APPENDIX: Effective-index model of a laterally guided VCSEL and its transverse mode splitting

A vertical-cavity surface-emitting laser (VCSEL) confines light along its axis z between two mirrors. This appendix reduces the cavity to a two-dimensional wave equation, solves it for an oxide aperture, and then solves it for a proton-implanted device whose guide is a thermal lens.

1. Premises and conventions

(a) One Cartesian field component E(r,φ,z) exp(−iωt) obeys the scalar Helmholtz equation ∇²E + (ω²/c²) ε E = 0, with a real relative permittivity ε. Gain, loss and the index change due to carriers are left out.
(b) The field vanishes at two fixed planes that enclose the cavity and its mirrors. Layer thicknesses do not depend on r.
(c) ε(r,z,ω) = ε_c(z,ω) + Δε(r,z), where r is the distance from the axis. Here ε_c is the permittivity on the axis, and Δε is zero at r = 0.
(d) One longitudinal mode f(z) is retained, and E = f(z) ψ(r,φ). The resonance shifts are kept to first order.

The real function f is the resonance of the axial layer sequence, at angular frequency ω₀:

f″ + (ω₀²/c²) ε_c(z,ω₀) f = 0.

The vacuum wavelength is λ = 2πc/ω, with λ₀ = 2πc/ω₀ and k₀ = 2π/λ₀. Averages along z carry the standing-wave weight,

⟨X⟩ = ∫ X f² dz / ∫ f² dz.

The local refractive index is n = √ε_c, and its group index is n_g = n + ω dn/dω. The averaged indices are defined by

n_eff² = ⟨ε_c⟩,  N_g = ⟨n n_g⟩/n_eff,

evaluated at ω₀. Both are taken as positive. Without dispersion n_g = n, and therefore N_g = n_eff.

2. The lateral wave equation

Insert E = fψ into the Helmholtz equation, replace f″ by means of the equation for f, multiply by f and integrate over z. Division by ∫ f² dz gives

∇_t²ψ + (1/c²) ⟨ω²ε_c(z,ω) − ω₀²ε_c(z,ω₀)⟩ ψ + (ω²/c²) ⟨Δε⟩ ψ = 0,

where ∇_t² is the Laplacian in the plane of the layers. The difference in the second term follows from the derivative

d(ω²n²)/dω = 2ωn² + 2ω²n dn/dω = 2ω n n_g.

To first order the difference is therefore 2ω₀ n n_g (ω − ω₀). In the third term ω may be replaced by ω₀, because ⟨Δε⟩ is already of first order. The result is

∇_t²ψ + [2ω₀ n_eff N_g (ω − ω₀)/c² + k₀² ⟨Δε⟩(r)] ψ = 0.  (1)

3. Local resonance and effective index

Consider a laterally uniform cavity whose layers are those found at radius r. Then ∇_t²ψ = 0, and the bracket in (1) must vanish:

(ω_loc − ω₀)/ω₀ = −⟨Δε⟩/(2 n_eff N_g).

To first order δλ/λ₀ = −δω/ω₀, so the local resonance wavelength is shifted by

δλ_loc/λ₀ = ⟨Δε⟩/(2 n_eff N_g).

The effective index at radius r is defined by n_eff²(r) = n_eff² + ⟨Δε⟩(r). To first order its change is

Δn_eff = ⟨Δε⟩/(2 n_eff),

and the two statements combine into

Δn_eff/N_g = δλ_loc/λ₀.  (2)

A region with a longer local resonance wavelength acts as a region of higher lateral index. In the absence of dispersion (2) becomes Δn_eff/n_eff = δλ_loc/λ₀.

4. The index step of an oxide aperture

Let a layer of semiconductor index n_s be replaced, at r > a, by an oxide of index n_ox < n_s. The perturbation Δε = n_ox² − n_s² exists in that layer alone. With the overlap Γ_ox = ∫_ox f² dz / ∫ f² dz, the step is

Δn_eff = Γ_ox (n_ox² − n_s²)/(2 n_eff) < 0.  (3)

Premise (d) here requires that f be the same with and without the oxide.

The overlap has a closed form in a model cavity of uniform index n_s and of length L equal to a whole number of half waves. Measure z from an antinode, so that f = cos kz with k = 2πn_s/λ₀ and ∫ f² dz = L/2. For an oxide of thickness d centred at z = s, integration of cos²kz = (1 + cos 2kz)/2 from s − d/2 to s + d/2 gives

∫_ox f² dz = d/2 + sin(kd) cos(2ks)/(2k),

Γ_ox = (d/L) [1 + cos(2ks) sin(kd)/(kd)].

For kd < π the overlap is largest with the oxide centred on an antinode, cos 2ks = 1, and smallest with it centred on a node, cos 2ks = −1. The position of the oxide in the standing wave thus sets the strength of the guide.

5. Modes of the step guide

Write x = r/a and ψ = R(x) cos lφ, with l = 0, 1, 2, … For l ≥ 1 the pattern with sin lφ has the same frequency. Define

u² = 2ω₀ n_eff N_g (ω − ω₀) a²/c²,  (4)

V = (2πa/λ₀) √(2 n_eff |Δn_eff|),  w² = V² − u².  (5)

Since k₀²⟨Δε⟩a² = −V² outside the aperture, equation (1) becomes

R″ + R′/x + (u² − l²/x²) R = 0 for x < 1,
R″ + R′/x − (w² + l²/x²) R = 0 for x > 1.

The solution that is regular on the axis is J_l(ux), and the one that decays outside is K_l(wx). Equation (1) has a finite coefficient, so R and R′ are continuous at x = 1:

u J_l′(u)/J_l(u) = w K_l′(w)/K_l(w).

The recurrences u J_l′ = u J_{l−1} − l J_l and w K_l′ = −w K_{l−1} − l K_l turn this into

u J_{l−1}(u)/J_l(u) = −w K_{l−1}(w)/K_l(w).  (6)

A mode is at cutoff when w → 0 and u → V. From the small-argument forms K₀(w) ≈ −ln w and K_l(w) ∝ w^(−l) for l ≥ 1, the right side of (6) tends to zero for every l, with K_{−1} = K₁. Hence

J_{l−1}(V) = 0 at cutoff, with V > 0 for l ≥ 1.

For l = 1 the first root is j₀₁ = 2.405. For l = 0 the condition reads J₁(V) = 0. Its root V = 0 belongs to the fundamental mode, and the next root, 3.832, belongs to LP₀₂. For l ≥ 2 the first roots are those of J₁, J₂ and so on, and they increase with order. LP₁₁ is therefore the first higher mode to appear.

Two theorems complete the argument. A nonzero, purely attractive well of finite range in two dimensions has at least one bound state, so LP₀₁ is guided for every V > 0. By the min–max principle a deeper well lowers each level, measured from the edge of the continuum, so a mode that has passed its cutoff stays guided as V grows. The step guide thus carries a single lateral pattern, in either polarisation, if

V = (2πa/λ₀) √(2 n_eff |Δn_eff|) < 2.405.  (7)

6. Wavelength of a transverse mode

Solve (4) for the frequency:

ω − ω₀ = c²u²/(2ω₀ n_eff N_g a²) = cλ₀u²/(4π n_eff N_g a²).

With λ − λ₀ = −λ₀²(ω − ω₀)/(2πc) to first order, the mode wavelength is

λ_lm = λ₀ − λ₀³ u_lm²/(8π² n_eff N_g a²).  (8)

Every guided mode is blue-shifted from the axial resonance, because lateral confinement adds a transverse wavevector u/a in the core. The splitting of the two lowest modes is

λ₀₁ − λ₁₁ = λ₀³ (u₁₁² − u₀₁²)/(8π² n_eff N_g a²).  (9)

Replacing u² by V² in (8) gives the shift λ₀|Δn_eff|/N_g, which by (2) is the shift of the local resonance outside the aperture. Since 0 < u < V for a guided mode of the step, its wavelength lies between the two local resonances.

7. A guide made by a thermal lens

Now remove the oxide, so that Γ_ox = 0. The proton implant confines the current and, as a premise of this model, leaves the permittivity unchanged. The temperature is taken to be independent of z within the optical field, and to fall from the axis as

T(r) = T(0) − ΔT r²/a² for r < a,  T(r) = T(0) − ΔT for r ≥ a.

Let β = ⟨n ∂n/∂T⟩/n_eff > 0 be the averaged thermo-optic coefficient. To first order Δε = 2n (∂n/∂T)[T(r) − T(0)]. Averaging and dividing by 2n_eff yields

Δn_eff(r) = −β ΔT min(r²/a², 1).

The contrast between axis and surroundings is |Δn_eff| = βΔT. Equations (4), (5), (8) and (9) keep their form, with

V = (2πa/λ₀) √(2 n_eff β ΔT).  (10)

The values of u change, because the core is now graded:

R″ + R′/x + (u² − V²x² − l²/x²) R = 0 for x < 1.  (11)

Substitute R = x^l exp(−s/2) F(s) with s = Vx². The terms in l²/x² and V²x² cancel. Division by four times V leaves Kummer's equation

s F″ + (l + 1 − s) F′ − α F = 0,  α = (l + 1)/2 − (u²/V)/4.

Its solution regular at s = 0 is F = M(α, l+1, s), the series with M = 1 at s = 0. Its derivative is F′ = [α/(l+1)] M(α+1, l+2, s). At x = 1 the inner solution therefore has

R′/R = l − V + 2[V F′(V)/F(V)].

Outside, K_l(wx) gives R′/R = −l − w K_{l−1}(w)/K_l(w). Equating the two and multiplying by F(V) gives the mode condition

[2l − V + w K_{l−1}(w)/K_l(w)] M(α, l+1, V) + [2αV/(l+1)] M(α+1, l+2, V) = 0.  (12)

8. Single-mode limit of the thermal lens

At cutoff w → 0, the Bessel term vanishes as before, u = V, and α = (l + 1)/2 − V/4. Condition (12) becomes

(2l − V) M(α, l+1, V) + [2αV/(l+1)] M(α+1, l+2, V) = 0.  (13)

Take l ≥ 1 first. For 0 < V ≤ 2l the parameter α is positive, so both Kummer series have positive terms. The first term of (13) is then not negative and the second is positive, which excludes a root. At V = 2l + 2 one has α = 0 and M(0, l+1, V) = 1, so the left side equals −2. A root therefore lies between 2l and 2l + 2. There α > 0, hence M has no zero and R has no node. By Sturm's theorem this is the lowest mode of its l. The LP₁₁ cutoff lies between 2 and 4, and all modes with l ≥ 2 have cutoffs above 4.

For l = 0, write (11) at cutoff as (xR′)′ + V²(1 − x²)xR = 0. Condition (13) then states R′(1) = 0, and integration from 0 to 1 gives

∫₀¹ (1 − x²) R x dx = 0.

For V > 0 this forces R to change sign. When V ≤ 2, α is not negative and M has no zero, so no such root exists. When 2 < V < 6, −1 < α < 0. The first coefficient of the series for M(α, 1, s) is then positive and all later ones are negative, so M falls steadily and has one zero. A root in this range belongs to the mode with one radial node, LP₀₂.

The numerical roots of (13) are V = 3.518 for LP₁₁, V = 5.068 for LP₀₂ and V = 5.744 for LP₂₁. The two theorems of section 5 apply to this well too. The thermal lens is single-mode for

V < 3.518,  (14)

which replaces the limit (7) of the step. At equal radius and equal index contrast, the graded guide admits its second mode at a larger V than the step guide does. Setting V in (10) equal to its cutoff value V₁₁ gives the corresponding temperature difference:

ΔT_c = V₁₁² λ₀²/(8π² a² n_eff β).  (15)

9. Numerical illustration: a proton-implanted VCSEL

Consider a model device with the following assumed parameters: axial resonance λ₀ = 850 nm, thermal-lens radius a = 5000 nm, effective index n_eff = 3.3, averaged group index N_g = 4.0, thermo-optic coefficient β = 3 × 10⁻⁴ K⁻¹, and temperature difference ΔT = 8 K.

The index contrast is βΔT = 0.00240. By (2) the local resonance at r ≥ a lies 0.510 nm below λ₀. Equation (10) gives

V = 4.65.

This value is above the LP₁₁ cutoff and below those of LP₀₂ and LP₂₁. Modes with l ≥ 3 have cutoffs above 6. The lens therefore guides LP₀₁ and LP₁₁ and no other pattern.

Solving (12) at this V gives u₀₁ = 3.040 for l = 0 and u₁₁ = 4.246 for l = 1. Equation (8) then places the modes below the axial resonance by

λ₀ − λ₀₁ = 0.218 nm,
λ₀ − λ₁₁ = 0.425 nm.

Both lie between the axial and the outer local resonance. The transverse mode splitting (9) is

λ₀₁ − λ₁₁ = 0.207 nm,

with LP₁₁ at the shorter wavelength. From (15), the same device guides LP₀₁ alone when the temperature difference is below

ΔT_c = 4.58 K.

At the assumed ΔT the model device is thus a two-mode guide, and a weaker thermal lens of the same radius would make it single-mode.

Both cutoff curves fall as 1/a²: they give the temperature difference at which LP₁₁ and LP₀₂ appear in a thermal lens of radius a, with λ₀ = 850 nm, n_eff = 3.3 and β = 3 × 10⁻⁴ K⁻¹ held fixed. Below the lower curve the lens guides LP₀₁ alone, and between the curves it guides LP₀₁ and LP₁₁. The point for the model device, at a = 5000 nm and ΔT = 8 K, lies in this two-mode region.

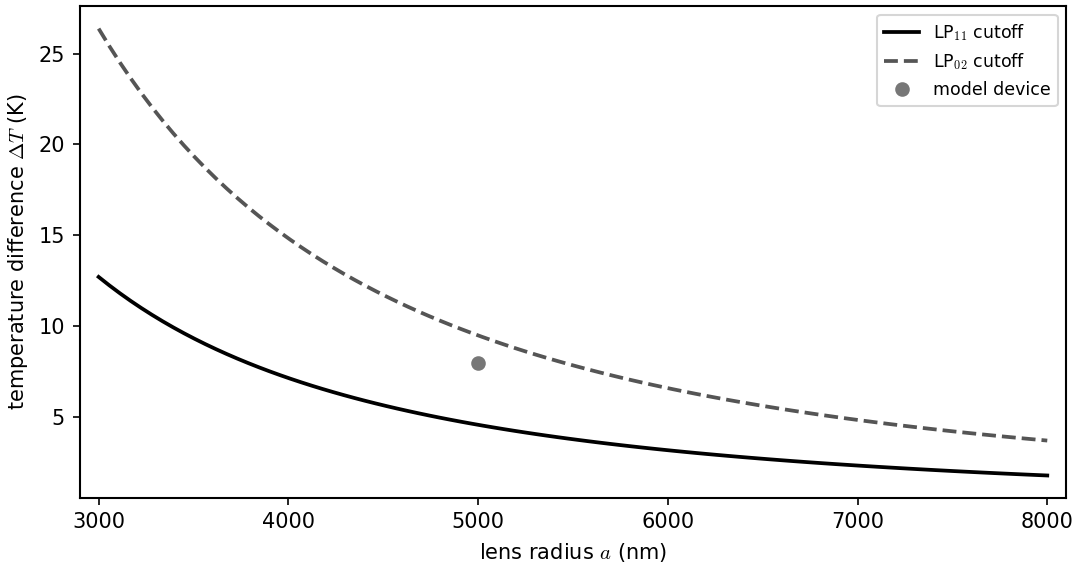

